\paragraph{The statement.}
A Gaussian spot that writes parallel lines at spacing $s$ leaves a dose that is a constant plus a periodic ripple. If $w$ is the radius at which the intensity has fallen to $1/e^2$ of its central value, the first harmonic of the ripple, divided by the mean dose, has the amplitude
\begin{equation}\label{eq:claim}
a_1=2\exp\left(-\frac{\pi^2w^2}{2s^2}\right).
\end{equation}
The comments below derive this formula, bound the harmonics that it leaves out, and work out what changes when the raster is finite, defocused, modulated or unevenly spaced.

\paragraph{The premises.}
Dose means incident energy per unit area in one plane, the $xy$ plane, and equals the time integral of the intensity there. Four premises are used.
\begin{enumerate}
\item The spot is a circular Gaussian of power $P$ and radius $w$, both the same on every line.
\item Its centre moves parallel to $y$ at constant speed $v$ along the lines $x=ns$, with $n$ an integer.
\item The lines are written one after another, and the beam is off between them.
\item The raster is unbounded, in the sense of the limit of ever more and ever longer lines.
\end{enumerate}
No condition is placed on the ratio $w/s$.

\paragraph{Which radius $w$ is.}
At distance $r$ from the centre of the spot the intensity is
\begin{equation}\label{eq:spot}
I(r)=\frac{2P}{\pi w^2}\exp\left(-\frac{2r^2}{w^2}\right).
\end{equation}
The factor 2 in the exponent makes $I(w)/I(0)=e^{-2}$. The prefactor follows from the power: the integral of $2\pi r\exp(-2r^2/w^2)$ over all radii is $\pi w^2/2$, so the intensity integrates to $P$. Setting $I(d/2)=I(0)/2$ gives the full width at half maximum, $d=w\sqrt{2\ln2}$.

\paragraph{From a spot to a line.}
Let the centre travel along $x=0$ and pass $y=0$ at time $t=0$. The point $(x,y)$ then lies at $r^2=x^2+(y-vt)^2$. The exponential in \eqref{eq:spot} splits into a factor in $x$ and a factor in $y-vt$. With $u=vt-y$ and the Gaussian integral $\int_{-\infty}^{\infty}\exp(-2u^2/w^2)\,du=w\sqrt{\pi/2}$, the dose of one line is
\begin{equation}\label{eq:line}
\int_{-\infty}^{\infty}I\,dt=\frac{P}{v}\,g(x),\qquad
g(x)=\sqrt{\frac{2}{\pi}}\,\frac1w\exp\left(-\frac{2x^2}{w^2}\right).
\end{equation}
The coordinate $y$ has dropped out. The profile $g$ has unit area and the same $1/e^2$ half-width as the spot, and $P/v$ is the energy deposited per unit length of line.

\paragraph{Why doses are added and not fields.}
An interference term between two lines would be a product of their fields taken at the same instant. By premise 3 one of the two fields is zero at any instant, so the product vanishes whatever the coherence of the laser. The time integral of the intensity therefore splits into one integral per line, and the total dose is
\begin{equation}\label{eq:sum}
D(x)=\frac{P}{v}\sum_{n=-\infty}^{\infty}g(x-ns).
\end{equation}

\paragraph{Why a Fourier series exists.}
Replacing $x$ by $x+s$ relabels the terms of \eqref{eq:sum}, so $D$ has period $s$. On any bounded interval the terms and their derivatives fall off faster than any power of $|n|$, and both series converge uniformly by the Weierstrass test. Hence $D$ is continuously differentiable, and Dirichlet's theorem says that it equals its Fourier series at every point:
\begin{equation}\label{eq:fourier}
D(x)=\sum_{m=-\infty}^{\infty}c_m e^{ik_mx},\qquad
c_m=\frac1s\int_0^sD(x)\,e^{-ik_mx}\,dx,
\end{equation}
where $k_m=2\pi m/s$. Uniform convergence also allows the sum over lines to be integrated term by term.

\paragraph{How infinitely many lines become one integral.}
Insert \eqref{eq:sum} into $c_m$ and substitute $u=x-ns$ in the $n$th term. The phase factor does not change, because $k_mns$ is a multiple of $2\pi$. The $n$th term then covers the interval from $-ns$ to $(1-n)s$, and these intervals tile the real axis:
\begin{equation}\label{eq:unfold}
c_m=\frac{P}{vs}\sum_n\int_{-ns}^{(1-n)s}g(u)\,e^{-ik_mu}\,du
=\frac{P}{vs}\,H(k_m),
\end{equation}
with the Fourier transform defined by
\begin{equation}\label{eq:defH}
H(k)=\int_{-\infty}^{\infty}g(u)\,e^{-iku}\,du .
\end{equation}
This is Poisson's summation formula: the raster samples the transform of a single line at the multiples of $2\pi/s$. The argument used the smoothness and rapid decay of $g$ but not its Gaussian form, so it can be applied again below to other profiles with these properties.

\paragraph{The mean dose.}
Since $g$ has unit area, $H(0)=1$, and the term $m=0$ gives the mean over a period,
\begin{equation}\label{eq:mean}
\bar D=\frac{P}{vs}.
\end{equation}
It does not contain $w$. It expresses the energy balance: in unit time the beam delivers the energy $P$ and accounts for the area $vs$.

\paragraph{The transform, step by step.}
Differentiating the profile in \eqref{eq:line} gives $u\,g(u)=-(w^2/4)\,g'(u)$. Differentiate \eqref{eq:defH} under the integral sign, which is allowed because $|u|\,g(u)$ is integrable, and then integrate by parts. The boundary terms vanish with $g$, leaving
\begin{equation}
\frac{dH}{dk}=\frac{iw^2}{4}\int_{-\infty}^{\infty}g'(u)\,e^{-iku}\,du
=-\frac{kw^2}{4}\,H(k).
\end{equation}
The solution of this linear equation with $H(0)=1$ is
\begin{equation}\label{eq:H}
H(k)=\exp\left(-\frac{k^2w^2}{8}\right).
\end{equation}
At $k=k_m$ the exponent is $-(2\pi m/s)^2w^2/8=-m^2\pi^2w^2/(2s^2)$. Every coefficient is thus a power of one number:
\begin{equation}\label{eq:q}
H(k_m)=q^{m^2},\qquad q=\exp\left(-\frac{\pi^2w^2}{2s^2}\right),\qquad 0<q<1 .
\end{equation}

\paragraph{Where the leading 2 comes from.}
The terms $m$ and $-m$ in \eqref{eq:fourier} have equal real coefficients, and their two exponentials add to twice a cosine. Therefore
\begin{equation}\label{eq:result}
\frac{D(x)}{\bar D}=1+2\sum_{m=1}^{\infty}q^{m^2}\cos\frac{2\pi mx}{s}.
\end{equation}
The $m$th harmonic has the relative amplitude $a_m=2q^{m^2}$, and $m=1$ gives \eqref{eq:claim}. This amplitude is measured from the mean to the crest of the cosine; from trough to crest the first harmonic spans $2a_1=4q$. Power and speed have cancelled, so the relative ripple is fixed by $w/s$. Because $q$ is positive, no spacing makes the dose perfectly flat. It approaches a constant as $s/w$ tends to zero.

\paragraph{The same result for other measures of width.}
The standard deviation of $g$ is $\sigma=w/2$, and the radius at which the intensity falls to $1/e$ is $w_e=w/\sqrt2$. Substituting these and the full width $d$ into \eqref{eq:q} gives
\begin{equation}\label{eq:widths}
-\ln q=\frac{\pi^2w^2}{2s^2}=\frac{2\pi^2\sigma^2}{s^2}
=\frac{\pi^2w_e^2}{s^2}=\frac{\pi^2d^2}{4s^2\ln2}.
\end{equation}
The convention sits in the exponent. Putting the $1/e^2$ diameter in the place of the radius, for instance, would turn $q$ into $q^4$.

\paragraph{Where the maxima and minima lie.}
At $x=0$ all cosines in \eqref{eq:result} equal 1, so the line centres are maxima. Midway between lines the signs alternate, and a further argument is needed. Jacobi's triple product identity, valid for $|q|<1$, rewrites the series with $\theta=2\pi x/s$ as
\begin{equation}
\frac{D}{\bar D}=\prod_{j=1}^{\infty}\left(1-q^{2j}\right)
\left(1+2q^{2j-1}\cos\theta+q^{4j-2}\right).
\end{equation}
The second bracket is at least $(1-q^{2j-1})^2$, hence positive, and it increases with $\cos\theta$. The first is positive and constant. The dose therefore falls monotonically from $x=0$ to $x=s/2$. Separate the odd and even harmonics as $S_o=q+q^9+q^{25}+\dots$ and $S_e=q^4+q^{16}+\dots$. Then
\begin{equation}\label{eq:extremes}
D_{\max}=\bar D\,(1+2S_e+2S_o),\qquad D_{\min}=\bar D\,(1+2S_e-2S_o),
\end{equation}
and the contrast of the ripple is
\begin{equation}\label{eq:contrast}
C=\frac{D_{\max}-D_{\min}}{D_{\max}+D_{\min}}=\frac{2S_o}{1+2S_e}.
\end{equation}

\paragraph{What is lost by keeping one cosine.}
For integers $m\ge2$ the product $(m-2)(m-3)$ is not negative, which is the same as $m^2\ge4+5(m-2)$. The higher harmonics are thus bounded by a geometric series:
\begin{equation}\label{eq:bound}
\left|\frac{D(x)}{\bar D}-1-a_1\cos\frac{2\pi x}{s}\right|
\le2\sum_{m=2}^{\infty}q^{m^2}<B,\qquad B=\frac{2q^4}{1-q^5}.
\end{equation}
The ratio $B/a_1=q^3/(1-q^5)$ increases with $q$, and so with $s/w$. At $s=2w$ it is below $1/40$. For every spacing up to the $1/e^2$ diameter, all higher harmonics together therefore amount to less than a fortieth of the first.

\paragraph{Amplitude and contrast are different quantities.}
Each term of $S_o$ after the first is smaller than $q$ times the term of $S_e$ that precedes it in order of $m$. Hence $S_o<q(1+S_e)$, and \eqref{eq:contrast} gives $C<2q$. In the other direction, $S_o>q$ and $2S_e<B$. Together these give
\begin{equation}\label{eq:sandwich}
\frac{a_1}{1+B}<C<a_1 .
\end{equation}
A limit imposed on $a_1$ thus limits the contrast at any spacing, and the two agree to a relative error below $B$. For widely separated lines they part: as $s/w$ grows, $a_1$ tends to 2, whereas $C$ stays below 1 because the minimum dose is positive.

\paragraph{A check without Fourier analysis.}
Let neighbouring lines cross at half height, $s=d$. Relative to its peak, one line then contributes $2^{-4x^2/s^2}$ at distance $x$. In units of that peak the dose on a line centre is $1+2(2^{-4}+2^{-16}+\dots)$, and the dose midway is $2(2^{-1}+2^{-9}+\dots)$. The two half heights do add up to one peak, but each line centre also receives the tails of its neighbours. These sums give a contrast of 5.69\,\%. Equation \eqref{eq:widths} with $s=d$ gives $a_1=2\exp[-\pi^2/(4\ln2)]$, which is 5.69\,\%.

\paragraph{Solving for the spacing.}
Require $a_1\le\varepsilon$ for a tolerance $0<\varepsilon<1$. Taking logarithms in \eqref{eq:claim} gives $\pi^2w^2/(2s^2)\ge\ln(2/\varepsilon)$, that is,
\begin{equation}\label{eq:smax}
s\le s_{\max}=\frac{\pi w}{\sqrt{2\ln(2/\varepsilon)}}.
\end{equation}
By \eqref{eq:sandwich} this also ensures $C<\varepsilon$. The response to a small change of either length follows by differentiating the logarithm of \eqref{eq:claim}:
\begin{equation}\label{eq:sens}
\frac{\partial\ln a_1}{\partial\ln s}=-\frac{\partial\ln a_1}{\partial\ln w}
=\frac{\pi^2w^2}{s^2}=2\ln\frac{2}{a_1}.
\end{equation}
The smaller the ripple, the larger its fractional change for a given fractional change of spot size or spacing.

The relative ripple, measured by the amplitude $a_1$ and by the contrast $C$, is plotted on a logarithmic scale against $s/w$, the only parameter on which it depends. The two curves nearly coincide up to $s=2w$ and then part, with $C$ levelling off below 1 while $a_1$ goes on rising. Towards close spacings both fall steeply, and a tolerance of $\varepsilon=1\,\%$ is met for $s/w$ up to $s_{\max}/w=0.965$.

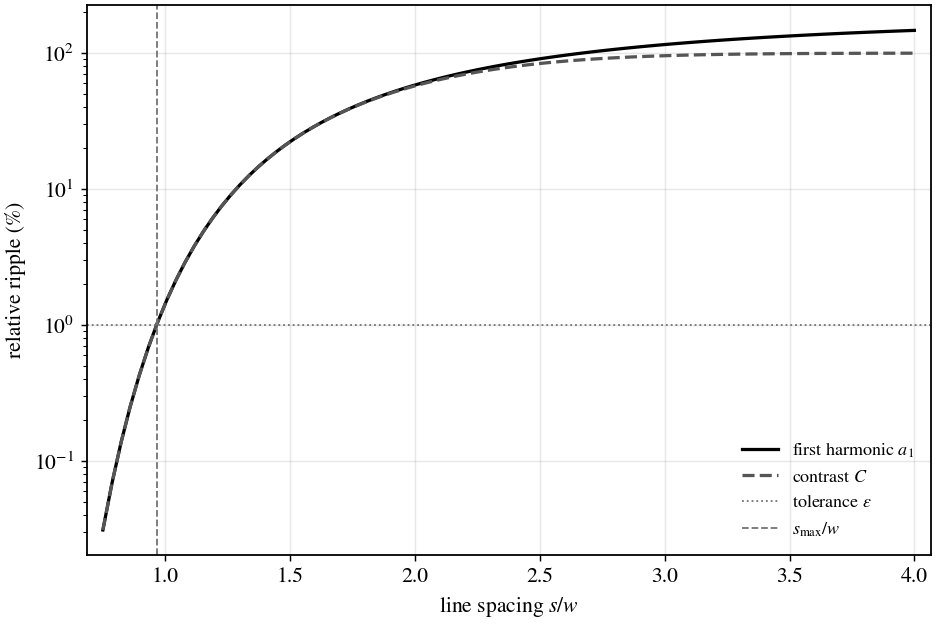

\paragraph{What closer lines cost.}
Covering an area $A$ takes a total line length $A/s$, so the time with the beam on is
\begin{equation}\label{eq:time}
T=\frac{A}{vs}=\frac{\bar DA}{P}.
\end{equation}
At fixed mean dose and speed, the power must be lowered in proportion to $s$, and $T$ grows as $1/s$. At fixed mean dose and power, the speed must be raised as $1/s$, and $T$ stays the same.

\paragraph{How large a raster must be to count as unbounded.}
Drop premise 4, and let finitely many lines run from $y_1$ to $y_2$. With finite limits, the time integral in \eqref{eq:line} multiplies the dose of each line by
\begin{equation}
Y=1-\frac12\,\mathrm{erfc}\frac{\sqrt2\,(y-y_1)}{w}
-\frac12\,\mathrm{erfc}\frac{\sqrt2\,(y_2-y)}{w},
\end{equation}
where erfc is the complementary error function. Next consider a point at distance $\ell$ inside the outermost line on one side. The lines missing on that side would lie at distances $\ell+ns$ with $n\ge1$. Since $g$ decreases for positive argument, each value $g(\ell+ns)$ is smaller than the average of $g$ over the preceding interval of length $s$. The missing dose thus obeys
\begin{equation}
\frac Pv\sum_{n=1}^{\infty}g(\ell+ns)<\bar D\int_\ell^\infty g(u)\,du
=\frac{\bar D}{2}\,\eta,\qquad \eta=\mathrm{erfc}\frac{\sqrt2\,\ell}{w}.
\end{equation}
At a point at least $\ell$ inside all four edges, $1-Y\le\eta$, and the dose $M$ of the lines missing on both sides is below $\eta\bar D$. The finite raster delivers $D_f=Y(D-M)$, so that $D-D_f=(1-Y)D+YM$ and
\begin{equation}\label{eq:edge}
0<D-D_f<\eta\,(D_{\max}+\bar D).
\end{equation}

\paragraph{Where the wavelength enters.}
Equation \eqref{eq:claim} contains the wavelength $\lambda$ through $w$. Suppose that the spot is a cross-section of a paraxial fundamental Gaussian beam with waist radius $w_0$ in a uniform, non-absorbing medium of refractive index 1. By the propagation law of such a beam, the section at distance $z$ from the waist keeps the form \eqref{eq:spot}, with $w^2=w_0^2(1+z^2/z_R^2)$ and $z_R=\pi w_0^2/\lambda$. If $q_0$ is the value of $q$ at the waist, then
\begin{equation}\label{eq:focus}
a_1(z)=2\,q_0^{\,1+z^2/z_R^2}.
\end{equation}
The mean dose is independent of $z$, and the ripple is largest in focus. A spacing that satisfies \eqref{eq:smax} at the waist satisfies it in every other plane.

\paragraph{When the lines carry a pattern.}
To write a sinusoidal dose grating of period $\Lambda>2s$, relax premise 1 and give line $n$ the power $P[1+b\cos(Kns)]$, with $K=2\pi/\Lambda$ and $0\le b\le1$. The added dose is the real part of
\begin{equation}
\frac{bP}{v}\sum_ne^{iKns}g(x-ns)
=\frac{bP}{v}\,e^{iKx}\sum_ne^{-iK(x-ns)}g(x-ns).
\end{equation}
The sum on the right is a periodic repetition of the profile $e^{-iKu}g(u)$, whose transform is $H(k+K)$. Applying \eqref{eq:unfold} to it, and writing $\nu=s/\Lambda$, gives the dose of the patterned raster,
\begin{equation}\label{eq:pattern}
\frac{D_b(x)}{\bar D}=\frac{D(x)}{\bar D}
+b\sum_{m=-\infty}^{\infty}q^{(m+\nu)^2}\cos\frac{2\pi(m+\nu)x}{s}.
\end{equation}
The term $m=0$ is the intended grating. Its amplitude is reduced from $b$ by the factor $q^{\nu^2}=H(K)$, which depends on $w/\Lambda$ and not on $s$. Widening the spot therefore lowers the ripple and the intended modulation together, while closing the spacing lowers the ripple and leaves the modulation unchanged.

The other terms are sidebands of the raster harmonics. Since $\nu<1/2$, the largest is $m=-1$, with period $s/(1-\nu)$ and amplitude
\begin{equation}\label{eq:side}
a_{\rm side}=b\,q^{(1-\nu)^2}.
\end{equation}
It exceeds $a_1$ when $b>2q^{\nu(2-\nu)}$, so a tolerance met by a uniform field need not be met by a patterned one.

\paragraph{When the spacing is uneven.}
Return to equal powers and relax premise 2 by placing line $n$ at $ns+(-1)^n\delta$, with $0<\delta<s/2$. The gaps alternate between $s-2\delta$ and $s+2\delta$. The period is now $2s$, and each period holds two lines, at $\delta$ and $s-\delta$. Shifting a line to $x_0$ multiplies its transform by $e^{-ikx_0}$, so \eqref{eq:unfold}, used with period $2s$, gives at the wavenumber $\pi l/s$, for integer $l$, the coefficient
\begin{equation}
\tilde c_l=\frac{\bar D}{2}\,q^{l^2/4}
\left[e^{-i\pi l\delta/s}+(-1)^le^{i\pi l\delta/s}\right].
\end{equation}
For odd $l$ the bracket is $-2i\sin(\pi l\delta/s)$, which vanishes for even spacing. The pair $l=\pm1$ adds the term $a_{1/2}\sin(\pi x/s)$ to the relative dose, with
\begin{equation}\label{eq:sub}
a_{1/2}=2q^{1/4}\sin\frac{\pi\delta}{s}.
\end{equation}
Its crests lie in the narrow gaps. Having half the spatial frequency of the raster, it carries $q^{1/4}$ in the place of $q$. It equals the ripple $a_1$ of the even raster at the displacement
\begin{equation}\label{eq:dstar}
\delta_*=\frac{s}{\pi}\arcsin q^{3/4}.
\end{equation}

\paragraph{Numerical illustration: a HeCd writer for diffractive optics.}
Take a model writer working at 442 nm, with an assumed waist radius of 800 nm in the exposed plane, an assumed power of 0.05 mW and an assumed scan speed of 0.1 m/s. The results are those of this model. The aim is a ripple amplitude of at most 1\,\%.

A trial spacing of 1000 nm gives, by \eqref{eq:mean}, a mean dose of 50 mJ/cm$^2$. Its ripple amplitude of 8.50\,\% misses the aim. By \eqref{eq:bound}, the single cosine describes this dose to within 6.5 parts per million of the mean. Equation \eqref{eq:smax} gives a largest admissible spacing of 772 nm, so choose 750 nm and lower the power to keep the mean dose at the same speed. The table compares the two rasters, using \eqref{eq:claim}, \eqref{eq:extremes} and, for an area of 1 cm$^2$, \eqref{eq:time}.

\begin{center}
\begin{tabular}{lcc}
 & trial & chosen\\
\hline
$s$ (nm) & 1000 & 750\\
$P$ (mW) & 0.05 & 0.0375\\
$a_1$ (\%) & 8.50 & 0.729\\
$D_{\max}$ (mJ/cm$^2$) & 54.25 & 50.36\\
$D_{\min}$ (mJ/cm$^2$) & 45.75 & 49.64\\
$T$ (s) & 1000 & 1333
\end{tabular}
\end{center}

The ripple falls by a factor of 11.7 for 33\,\% more exposure time. At the chosen spacing the logarithmic sensitivity \eqref{eq:sens} is 11.2. At a distance $2w$ or more inside the edges of a finite field, \eqref{eq:edge} bounds the loss of dose by 0.013\,\% of the mean. The length $z_R$ is 4549 nm, and a defocus of 2000 nm lowers the ripple \eqref{eq:focus} to 0.246\,\%.

Now let the chosen raster write a grating of period 6000 nm with a power modulation $b$ of 0.8. By \eqref{eq:pattern} the dose grating has the relative amplitude 0.733. The sideband \eqref{eq:side} has a period of 857 nm and an amplitude of 1.09\,\%, which is above the tolerance that the uniform field meets. Finally, in the uniform field an assumed alternating displacement of 10 nm produces, by \eqref{eq:sub}, a ripple of period $2s$ with an amplitude of 2.06\,\%. For this term to stay below the ripple of the even raster, \eqref{eq:dstar} requires an alternating displacement of less than 3.5 nm.